## Diffusive replenishment under a disk electron beam: diffusion and dissociation of Fe(CO)$_5$ on silicon nitride

### The readings

An electron beam dissociates adsorbed Fe(CO)$_5$ on silicon nitride, and the growth rate of the deposit is recorded. The flux density of incident electrons is $\phi=$ 10⁵ nm$^{-2}$ s$^{-1}$ inside the exposed area and the precursor pressure is the same in all runs. The readings below are made for this exercise and rounded as data are.

| Run | Reading |
|---|---|
| Growth rate at the start of exposure, after full recovery in the dark | $g_0=$ 2.00 nm/s |
| Steady growth rate, flood exposure | $g_f=$ 0.180 nm/s |
| Steady growth rate at the centre of a disk, radius $a_1=$ 60 nm | $g_1=$ 0.720 nm/s |
| Steady growth rate at the centre of a disk, radius $a_2=$ 120 nm | $g_2=$ 0.310 nm/s |
| Time constant of recovery in the dark, after flood exposure | $\tau_o=$ 0.010 s |

The starting rate $g_0$ is obtained from repeated short pulses, extrapolated to zero pulse length. The flood exposure covers a whole isolated nitride pad, across whose rim no precursor passes. The disks lie on an extended nitride film.

The relative standard errors are 2 % for each growth rate, 1 % for $a_1$, 5 % for $\tau_o$ and 3 % for $\phi$. They are independent of one another.

Wanted are the surface diffusion coefficient $D$, the diffusion lengths with the beam on and off, and the effective dissociation cross section $\sigma$ per incident electron. The reading $g_2$ is kept back to test the result.

### Model

Let $n(r,t)$ be the number of adsorbed precursor molecules per area. Adsorption follows the Langmuir form $F(1-n/n_s)$, where $F$ is the sticking flux on the empty surface and $n_s$ the saturation coverage. Molecules desorb with the time constant $\tau_d$. Under the beam each molecule is also dissociated at the rate $\sigma\phi$, and dissociation removes it from the mobile population. Collecting the terms linear in $n$ gives

$$
\frac{\partial n}{\partial t}=F-k\,n+D\nabla^2 n,\qquad
k_o=\frac1{\tau_d}+\frac{F}{n_s},\qquad k_i=k_o+\sigma\phi .
$$

The index $i$ denotes beam on (inside the disk) and $o$ beam off (outside). The premises are:

- $F$, $n_s$, $\tau_d$ and $D$ are the same inside and outside, and the deposit does not change them.
- Dissociation is confined to the disk $r<a$, where $\phi$ is uniform.
- Each dissociation adds the same volume $V$ to the deposit, so the local growth rate is $g=V\sigma\phi\,n$.

Without gradients the steady coverages are $n_i=F/k_i$ and $n_o=F/k_o$. The diffusion lengths are $L_i=\sqrt{D/k_i}$ and $L_o=\sqrt{D/k_o}$. Hence

$$
\frac{n_i}{n_o}=\frac{k_o}{k_i}=\frac{L_i^2}{L_o^2}.
$$

### Coverage at the centre of the disk

In the steady state with circular symmetry, each region obeys

$$
n''+\frac{n'}{r}-\frac{n-n_j}{L_j^2}=0,\qquad j=i,o .
$$

The solutions for $n-n_j$ are the modified Bessel functions $I_0(r/L_j)$ and $K_0(r/L_j)$. Inside, $K_0$ is excluded because it diverges at $r=0$. Outside, $I_0$ is excluded because it grows without bound. Therefore

$$
n=n_i+A\,I_0(r/L_i)\quad(r<a),\qquad n=n_o-B\,K_0(r/L_o)\quad(r>a).
$$

At $r=a$ the coverage is continuous. The diffusion flux $-D\,n'$ is continuous too, and since $D$ is common to both regions, so is $n'$. With $I_0'=I_1$ and $K_0'=-K_1$ the two conditions are

$$
n_i+A\,I_0(a/L_i)=n_o-B\,K_0(a/L_o),\qquad
\frac{A}{L_i}I_1(a/L_i)=\frac{B}{L_o}K_1(a/L_o).
$$

The second gives $B=A\,(L_o/L_i)\,I_1(a/L_i)/K_1(a/L_o)$. Insertion in the first gives $A$, and since $I_0(0)=1$ the centre coverage is $n(0)=n_i+A$:

$$
n(0)=n_i+\frac{n_o-n_i}{I_0(a/L_i)+\dfrac{L_o}{L_i}\,\dfrac{I_1(a/L_i)\,K_0(a/L_o)}{K_1(a/L_o)}} .
$$

### From growth rates to parameters

At the start of exposure the coverage is $n_o$. Under flood exposure it settles at $n_i$, because a uniform coverage satisfies the condition of zero flux at the rim of the pad. The factor $V\sigma\phi$ cancels in the ratios

$$
q=\frac{g_f}{g_0}=\frac{n_i}{n_o},\qquad y=\frac{g_1}{g_0}=\frac{n(0)}{n_o}.
$$

A calibration factor common to all growth rates cancels as well. Define $\rho=L_i/L_o=\sqrt q$, $u=a_1/L_i$ and $\kappa=K_0(\rho u)/K_1(\rho u)$. The centre coverage then reads

$$
y=q+\frac{1-q}{S},\qquad S(u,\rho)=I_0(u)+\frac{\kappa}{\rho}\,I_1(u).
$$

The one unknown left is $u$. To see that it is determined uniquely, differentiate $S$. From $K_0'=-K_1$ and $K_1'(v)=-K_0(v)-K_1(v)/v$ the ratio $\kappa(v)=K_0(v)/K_1(v)$ obeys

$$
\frac{d\kappa}{dv}=\kappa^2-1+\frac{\kappa}{v}.
$$

With $I_1'(u)=I_0(u)-I_1(u)/u$ and $v=\rho u$,

$$
S_u\equiv\frac{\partial S}{\partial u}
=I_1+\frac{\kappa}{\rho}\left(I_0-\frac{I_1}{u}\right)+I_1\left(\kappa^2-1+\frac{\kappa}{\rho u}\right)
=\frac{\kappa}{\rho}\left(I_0+\rho\kappa I_1\right)>0 .
$$

As $u\to0$, $S\to1$. As $u\to\infty$, $S$ grows without bound, since $S>I_0(u)$. Thus $y$ falls monotonically from 1 to $q$ as $u$ rises, and every reading with $q<y<1$ belongs to one value of $u$.

The readings give $q=$ 0.0900 and $y=$ 0.360, and the numerical root is $u=$ 1.49. The lengths follow from

$$
L_i=\frac{a_1}{u},\qquad L_o=\frac{a_1}{u\sqrt q}.
$$

After a flood exposure the coverage stays uniform in the dark and relaxes to $n_o$ as $e^{-k_ot}$, so $k_o=1/\tau_o$. This supplies the time scale:

$$
D=\frac{L_o^2}{\tau_o}=\frac{a_1^2}{q\,u^2\,\tau_o},\qquad
\sigma=\frac{k_i-k_o}{\phi}=\frac{1}{\phi\,\tau_o}\left(\frac1q-1\right).
$$

### How errors in the data carry through

To first order in the errors, the derivative of $S$ with respect to $\rho$ at fixed $u$ is also needed:

$$
S_\rho\equiv\frac{\partial S}{\partial\rho}
=I_1\left[\frac{u}{\rho}\left(\kappa^2-1+\frac{\kappa}{\rho u}\right)-\frac{\kappa}{\rho^2}\right]
=-\frac{u\,I_1}{\rho}\,(1-\kappa^2).
$$

The differential of the equation for $y$ is

$$
\delta y=\left(1-\frac1S\right)\delta q-\frac{1-q}{S^2}\left(S_u\,\delta u+S_\rho\,\frac{\delta q}{2\rho}\right).
$$

Solving for $\delta u$ and passing to relative errors gives

$$
\delta\ln u=\alpha\,\delta\ln q-\beta\,\delta\ln y,
$$

$$
\alpha=\frac{q\,S(S-1)}{(1-q)\,u\,S_u}+\frac{I_1(1-\kappa^2)}{2S_u},\qquad
\beta=\frac{y\,S^2}{(1-q)\,u\,S_u}.
$$

The logarithms of the expressions for the lengths and for $D$ then yield

$$
\delta\ln L_i=\delta\ln a_1-\alpha\,\delta\ln q+\beta\,\delta\ln y,
$$

$$
\delta\ln L_o=\delta\ln a_1-\left(\alpha+\tfrac12\right)\delta\ln q+\beta\,\delta\ln y,
$$

$$
\delta\ln D=2\,\delta\ln L_o-\delta\ln\tau_o .
$$

The ratios $q$ and $y$ share the reading $g_0$, so their errors are correlated. The independent errors are those of the rates themselves:

$$
\delta\ln q=\delta\ln g_f-\delta\ln g_0,\qquad \delta\ln y=\delta\ln g_1-\delta\ln g_0 .
$$

Let $s_g$, $s_a$, $s_\tau$ and $s_\phi$ be the relative standard errors of a growth rate, of $a_1$, of $\tau_o$ and of $\phi$. Adding the independent contributions in quadrature gives the relative variances

$$
s^2(L_i)=s_a^2+s_g^2\left[\alpha^2+\beta^2+(\beta-\alpha)^2\right],
$$

$$
s^2(L_o)=s_a^2+s_g^2\left[\left(\alpha+\tfrac12\right)^2+\beta^2+\left(\beta-\alpha-\tfrac12\right)^2\right],
$$

$$
s^2(D)=4\,s^2(L_o)+s_\tau^2 .
$$

For the cross section, $\delta\ln(1/q-1)=-\delta\ln q/(1-q)$, so that

$$
s^2(\sigma)=\frac{2s_g^2}{(1-q)^2}+s_\tau^2+s_\phi^2 .
$$

The readings give $\alpha=$ 0.275 and $\beta=$ 0.943. An error of 1 % in the disk rate $g_1$ therefore changes $D$ by 1.89 %, in the same direction. An error of 1 % in the flood rate $g_f$ changes $D$ by 1.55 %, in the opposite direction.

### Inferred parameters

With one standard error each, the model and the readings give

- diffusion length with the beam on: $L_i=$ 40.2 ± 1.0 nm
- diffusion length with the beam off: $L_o=$ 134 ± 3.6 nm
- diffusion coefficient: $D=$ 1.80 × 10⁶ nm$^2$/s, with a relative error of 7.3 %
- dissociation cross section: $\sigma=$ 0.0101 nm$^2$, with a relative error of 6.6 %

These are results for the made-up readings, not material constants of Fe(CO)$_5$ on silicon nitride.

### Test with the second disk

The reading $g_2$ has not entered the inference. For radius $a_2$ the model predicts

$$
g(a_2)=g_f+\frac{g_0-g_f}{S(a_2/L_i,\rho)},
$$

which is 0.314 nm/s. The difference from the reading of 0.310 nm/s is smaller than the standard error of that reading, so the second disk is consistent with the inferred parameters.

### Depletion outside the beam

The beam also lowers the coverage outside the disk, because molecules diffuse inwards across the rim. At the rim of the first disk

$$
\frac{n(a_1)}{n_o}=q+(1-q)\,\frac{I_0(u)}{S},
$$

which is 0.532. Suppose instead that the rim were held at $n_o$. The matching conditions would then reduce to $n_i+A\,I_0(u)=n_o$, and $S$ would be replaced by $I_0(u)$. The same readings would require the larger root $u=$ 2.53. Since $D\propto u^{-2}$ at fixed $a_1$, $q$ and $\tau_o$, the inferred diffusion coefficient would be 0.347 times the value found above. The term with $K_0/K_1$ accounts for this difference: it describes the supply of precursor through the depleted surroundings of the disk.

The steady growth rate at the centre of the disk is plotted against the disk radius $a$ for both rim conditions, with $g_0$ and $g_f$ fixed at their readings and $L_i$ fixed at 40.2 nm for the full model and at 23.7 nm for the rim held at $n_o$. Both curves pass through $g_1$, from which their lengths were inferred, and fall towards $g_f$ for large disks. At the second radius the full model lies close to the reading $g_2$, whereas the curve for the rim held at $n_o$ lies clearly below it, at 0.243 nm/s.

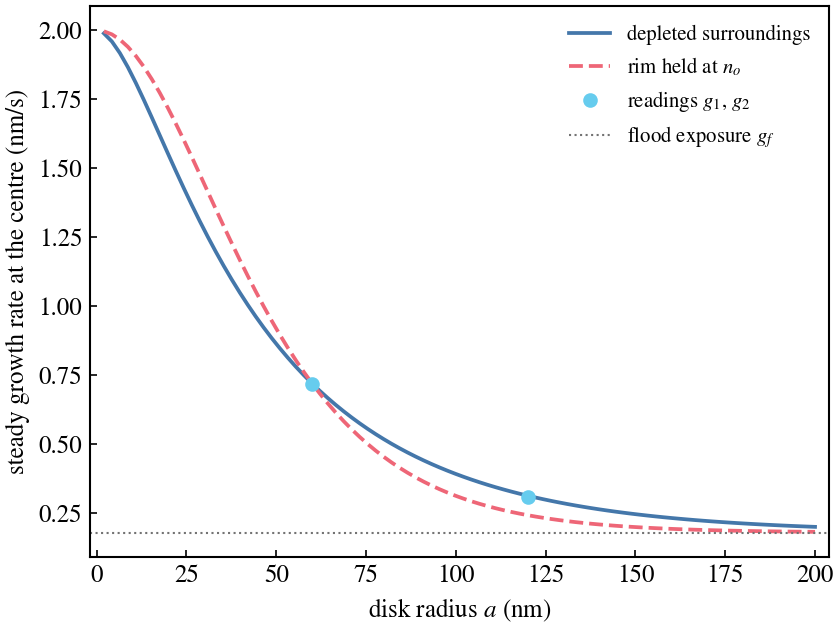

